# Kink-desorption condition for equilibrium in epitaxial kinetic Monte Carlo

## Statement

A square-lattice solid-on-solid crystal receives growth units at the same rate $F$ on every site and in every configuration. The top unit of a column leaves at the rate

$$k_n=\nu\,e^{-(E_0+nE_1)/k_BT},$$

where $n$ is its number of lateral neighbours, from 0 to 4, and $E_1>0$. In the steady state the net growth rate vanishes when

$$F=F_{\rm eq}=k_2=\nu\,e^{-(E_0+2E_1)/k_BT}.$$

The rate $k_2$ is that of a unit in a kink. Take a straight step whose outermost row ends at one site. The last unit of that row has one neighbour along the row and one in the row behind it, so $n=2$. Its removal moves the kink by one site and leaves a kink of the same kind.

If the height difference between neighbouring columns is limited to a finite value, a stronger result holds: the crystal grows for $F>k_2$ and shrinks for $F<k_2$.

## Model and conventions

The columns form an $L\times L$ square lattice with periodic boundaries, $L\ge3$, and $A=L^2$ sites. Column $i$ has an integer height $h_i$, which may take any sign, so that a unit can be removed from every column. There are no overhangs and no buried vacancies.

For AlAs$(0\,0\,1)$ one growth unit stands for one Al–As pair, and one unit of height for one Al layer with one As layer. The separate kinetics of the two elements are not resolved.

The top unit of column $i$ has

$$n_i(h)=\#\{\,j\ \text{next to}\ i:\ h_j\ge h_i\,\}$$

lateral neighbours. Energies $E_0$ and $E_1$ are counted positive when they bind. The symbol $e_i$ denotes one unit on column $i$, so removal takes $h$ to $h-e_i$ and deposition takes $h$ to $h+e_i$.

Profiles that differ by a common shift of all heights have the same rates. They are counted as one class, and "steady state" means a stationary distribution over these classes. The net growth rate $v$ is the mean number of units added minus the mean number removed, per site and time. Without a limit on height differences it is

$$v=F-\frac1A\sum_i\langle k_{n_i}\rangle .$$

## Values for a model with strong lateral bonds

The model surface has an assumed attempt rate $\nu$ of 10¹³ s⁻¹, an assumed vertical binding energy $E_0$ of 1.8 eV and an assumed lateral bond energy $E_1$ of 0.5 eV. The temperature is 1000 K. One lateral bond then amounts to 5.80 $k_BT$. The removal rates are:

| Lateral neighbours $n$ | $k_n$ in s⁻¹ |
|---|---|
| 0 (lone unit on a terrace) | 8480 |
| 1 | 25.6 |
| 2 (kink) | 0.0774 |
| 3 | 2.34 × 10⁻⁴ |
| 4 (unit inside a complete layer) | 7.06 × 10⁻⁷ |

The balancing deposition rate of this model is therefore 0.0774 units per site and second.

For a fixed deposition rate $F<\nu$, the condition can be solved for the temperature of balance:

$$T_{\rm eq}=\frac{E_0+2E_1}{k_B\ln(\nu/F)} .$$

With $F$ equal to 1 s⁻¹ this gives 1090 K. At 1000 K the same deposition rate exceeds $k_2$, and the driving energy per unit, $k_BT\ln(F/k_2)$, is 0.221 eV. These numbers belong to the model with its assumed parameters.

## First derivation: a distribution that balances every move

The first method constructs the stationary distribution and averages the removal rate over it.

**Step 1: the weight.** Let $x=e^{-E_1/k_BT}$, so that $0<x<1$ and $k_n=k_0x^n$. Define the roughness

$$R(h)=\sum_{\langle ij\rangle}|h_i-h_j|$$

with each neighbouring pair counted once, and give each profile the weight

$$W(h)=x^{R(h)/2}.$$

A common shift leaves $R$ unchanged, so $W$ is a function of the class.

**Step 2: the sum of weights is finite.** Choose a set of $A-1$ bonds that connects all columns without a closed loop. The height differences on these bonds determine the class. Dropping the other bonds from $R$ can only increase the weight, so

$$Z=\sum_{\rm classes}W\le\left(\sum_{d=-\infty}^{\infty}x^{|d|/2}\right)^{A-1}
=\left(\frac{1+\sqrt x}{1-\sqrt x}\right)^{A-1}<\infty .$$

Hence $\pi=W/Z$ is a probability distribution.

**Step 3: change of weight on removal.** Lower $h_i$ by one. For a neighbour with $h_j\ge h_i$ the difference $|h_i-h_j|$ grows by one. For a neighbour with $h_j<h_i$ it falls by one. There are $n_i$ neighbours of the first kind and $4-n_i$ of the second, hence

$$R(h-e_i)-R(h)=n_i-(4-n_i)=2n_i-4,$$

$$W(h-e_i)=x^{\,n_i-2}\,W(h).$$

**Step 4: balance of each pair of moves.** Multiply the removal rate by the probability of the profile from which the unit leaves:

$$k_{n_i}\pi(h)=k_0x^{n_i}\pi(h)=k_0x^2\,\pi(h-e_i)=k_2\,\pi(h-e_i).$$

The reverse move is deposition on column $i$ of the profile $h-e_i$, with the probability flux $F\pi(h-e_i)$. For $F=k_2$ the two fluxes are equal, for each profile and each column. Thus $\pi$ is stationary.

**Step 5: uniqueness.** From a profile $h$, deposition can raise each column to the larger of $h_i$ and $h'_i$, and removal can then lower the columns to $h'$. All classes are therefore connected. The total rate of moves is bounded by $A(F+k_0)$, so infinitely many moves cannot occur in a finite time. A connected Markov chain with bounded rates has at most one stationary distribution, and this is $\pi$.

**Step 6: the net rate.** The map $h\to h-e_i$ carries the set of classes one-to-one onto itself. Summing the relation of Step 4 over all classes gives

$$\langle k_{n_i}\rangle=k_2\sum_{\rm classes}\pi(h-e_i)=k_2 .$$

With $F=k_2$ the deposition rate and the mean removal rate agree on every site, and $v=0$. This completes the first proof.

### Consequences of the first derivation

**Units that leave.** Let $q_n$ be the probability that a unit deposited on a randomly chosen site has $n$ lateral neighbours after landing. Step 4, summed over the pairs of moves with the same $n$, shows that at balance units with $n$ neighbours leave at the rate $k_2q_n$ per site. The total is $k_2$ because the $q_n$ add up to one. The kink rate thus fixes the total removal flux, while the share that comes from $n=2$ is $q_2$.

**Mean number of neighbours.** Step 6 is equivalent to $\langle x^{n_i}\rangle=x^2$. Since $x^n$ is a convex function of $n$, Jensen's inequality gives $x^2\ge x^{\langle n_i\rangle}$, and hence $\langle n_i\rangle\ge2$. The condition concerns the mean of $x^n$ and does not require a mean of two neighbours.

**Surface hops.** Let a top unit also hop from column $i$ to a neighbouring column $j$ at the rate $\kappa x^{n_i}$, with the same $\kappa$ for all hops. By Step 4, the flux of this hop at balance is

$$\kappa x^{n_i}\pi(h)=\kappa x^2\pi(h-e_i).$$

The reverse hop starts from $h'=h-e_i+e_j$. Its flux is $\kappa x^2\pi(h'-e_j)$, which has the same value because $h'-e_j=h-e_i$. Such hops leave $\pi$ stationary and conserve the number of units. The condition $F=k_2$ is unchanged, whatever the value of $\kappa$.

**Vicinal surface.** Replace periodicity along one axis by the condition that the height rises by a fixed integer $s$ over the length $L$. This imposes a net number of steps. Steps 3 and 4 are local and keep their form. In Step 2 the connecting bonds can be chosen inside the cell, and in Step 5 the moves between two profiles respect the imposed rise. Hence $F=k_2$ also stops the net advance of the steps.

## Second derivation: entropy production in the steady state

The second method leaves the stationary distribution unknown. It considers a general $F>0$ and finds the sign of the growth rate from an inequality.

**Step 1: a finite set of classes.** A move is refused if it would make the height difference of two neighbouring columns exceed a fixed integer $M\ge1$. Allowed depositions keep the rate $F$, and allowed removals keep the rate $k_n$. The lattice is connected and its height differences are bounded, so the number of classes is finite.

From any allowed profile, repeated deposition on a lowest column leads to a flat surface. Each such move is allowed, because the neighbours of a lowest column are at least as high as it is. The reverse removals are allowed too, so all classes are connected through the flat one. By the theorem for finite connected Markov chains there is one stationary distribution $p$, and it is positive on every class.

**Step 2: fluxes.** Let a link $e$ denote deposition on a given column, leading from class $\eta$ to class $\eta'$, together with the reverse removal. The deposited unit has $n_e$ lateral neighbours. The net probability flux along the link is

$$J_e=F\,p(\eta)-k_{n_e}\,p(\eta').$$

Each passage along a link adds one unit, hence

$$\sum_eJ_e=Av .$$

In the steady state the mean of any function $G$ of the class is constant in time:

$$\sum_eJ_e\,[G(\eta')-G(\eta)]=0 .$$

**Step 3: two lateral bonds per unit.** Count the units by $N=\sum_ih_i$ and the lateral bonds by

$$B=\sum_{\langle ij\rangle}\min(h_i,h_j),$$

both relative to a fixed reference level. When a unit is added to column $i$, the term $\min(h_i,h_j)$ grows by one if $h_j\ge h_i+1$ and stays the same otherwise. Thus $B$ grows by $n_e$, while $N$ grows by one.

A common shift of all columns by one adds $A$ to $N$. It adds twice as much to $B$, because the periodic square lattice has twice as many neighbouring pairs as columns. The combination $G=B-2\sum_ih_i$ is therefore a function of the class. Along a link it changes by $n_e-2$, and Step 2 gives

$$\sum_eJ_e\,(n_e-2)=0 .$$

**Step 4: the inequality.** For positive $a$ and $b$, the product $(a-b)\ln(a/b)$ is nonnegative and vanishes if and only if $a=b$. With $a=Fp(\eta)$ and $b=k_{n_e}p(\eta')$ on each link, the entropy production rate in units of $k_B$ is

$$\sigma=\sum_eJ_e\ln\frac{F\,p(\eta)}{k_{n_e}\,p(\eta')}\ \ge\ 0 .$$

The terms with $\ln p$ cancel by Step 2 with $G=\ln p$. For the rest, use

$$\ln\frac{F}{k_{n_e}}=\ln\frac{F}{k_2}+(n_e-2)\frac{E_1}{k_BT}.$$

The second term sums to zero by Step 3. What remains is

$$\sigma=A\,v\,\ln\frac{F}{k_2}\ \ge\ 0 .$$

**Step 5: balance.** For $F=k_2$ the logarithm vanishes, so $\sigma=0$. Every term in the sum of Step 4 is nonnegative, so each term vanishes, and with it each $J_e$. Hence $v=0$.

**Step 6: the sign away from balance.** Let $F\ne k_2$ and suppose that $v=0$. Then $\sigma=0$, and again every $J_e$ vanishes, which means $Fp(\eta)=k_{n_e}p(\eta')$ on every link. Multiply these equations along a path that fills one complete layer of a flat surface, site by site. The path returns to the initial class, so the factors $p$ cancel:

$$F^A=\prod_e k_{n_e}.$$

Since the function $G$ of Step 3 returns to its initial value, the sum of $n_e-2$ over the path is zero. The product is then $k_2^A$, which contradicts $F\ne k_2$. Therefore $v\ne0$, and the inequality of Step 4 gives $v$ the sign of $\ln(F/k_2)$. This completes the second proof.

## What each route assumes

Both routes use a periodic square lattice with four neighbours per column, no overhangs, deposition that does not depend on the configuration, and removal rates that fall by the same factor $x$ for each lateral neighbour.

| | First derivation | Second derivation |
|---|---|---|
| Height differences | unlimited | limited to a finite $M\ge1$ |
| Lateral bond energy | $E_1>0$, so that $Z$ is finite | any finite real $E_1$ |
| Deposition rate | set to $F=k_2$ | any $F>0$ |
| Stationary distribution | written down and verified | existence and positivity suffice |
| Central step | change of roughness on removal | nonnegative entropy production |
| Result | $v=0$ at $F=k_2$, with the distribution | $v=0$ at $F=k_2$, with the sign of $v$ elsewhere |

In the second route, configuration-independent deposition refers to the allowed moves. The result holds for each finite $M$ and contains no $M$. The first route treats the unlimited model directly and needs no passage to large $M$.

## Check on two columns

Two columns joined by four parallel bonds form a small cell in which the growth rate can be found for every $F$. Each column has four bonds, as on the square lattice. Height differences are unlimited.

Let $D=h_1-h_2$. For $D\ge0$ the difference grows by deposition on column 1 or by removal from column 2, whose top unit has four neighbours. The rate is $F+k_4$. The step back from $D+1$ to $D$ occurs by deposition on column 2 or by removal from column 1, whose top unit has none. The rate is $F+k_0$. In the steady state the probabilities therefore fall by the factor

$$r=\frac{F+k_4}{F+k_0}<1$$

for each unit of $|D|$, the two signs of $D$ being equivalent. Normalisation gives

$$p(0)=\frac{1-r}{1+r}=\frac{k_0-k_4}{(F+k_0)+(F+k_4)}.$$

The removal rate per column is $k_4$ for $D=0$ and $(k_0+k_4)/2$ otherwise. Hence

$$v=F-k_4\,p(0)-\frac{k_0+k_4}{2}\,[1-p(0)]
=\frac{2\,(F^2-k_0k_4)}{(F+k_0)+(F+k_4)}.$$

Because $k_0k_4=k_2^2$, growth vanishes at $F=k_2$. No unit of this cell ever has two neighbours, yet the kink rate sets the balance. It enters as the geometric mean of the rates that do occur.

The cell also shows that $v$ need not equal $F-k_2$. Division gives

$$\frac{v}{F-k_2}=\frac{2(F+k_2)}{(F+k_0)+(F+k_4)}<1\qquad(F\ne k_2),$$

since $k_0+k_4>2\sqrt{k_0k_4}=2k_2$. With the model parameters above and $F$ equal to 1 s⁻¹, the difference $F-k_2$ is 0.923 s⁻¹, while the cell grows at 2.34 × 10⁻⁴ units per column and second. The equilibrium condition fixes the zero of the growth rate; the growth rate at other values of $F$ depends on the steady state reached there.

The growth rate $v/k_2$ of the two-column cell is plotted against $F/k_2$ at 1000 K for three lateral bond energies, all weaker than the 0.5 eV of the model above, together with the difference $(F-k_2)/k_2$. All curves pass through zero at $F=k_2$. Away from this point the growth rate is smaller in magnitude than $F-k_2$, and the more so the stronger the lateral bond.

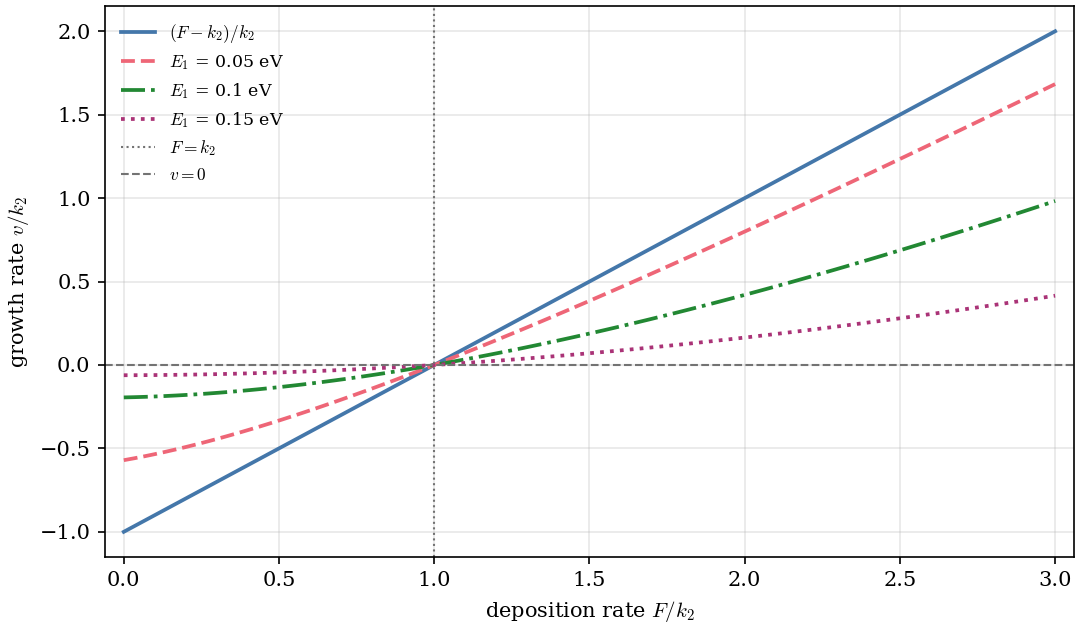

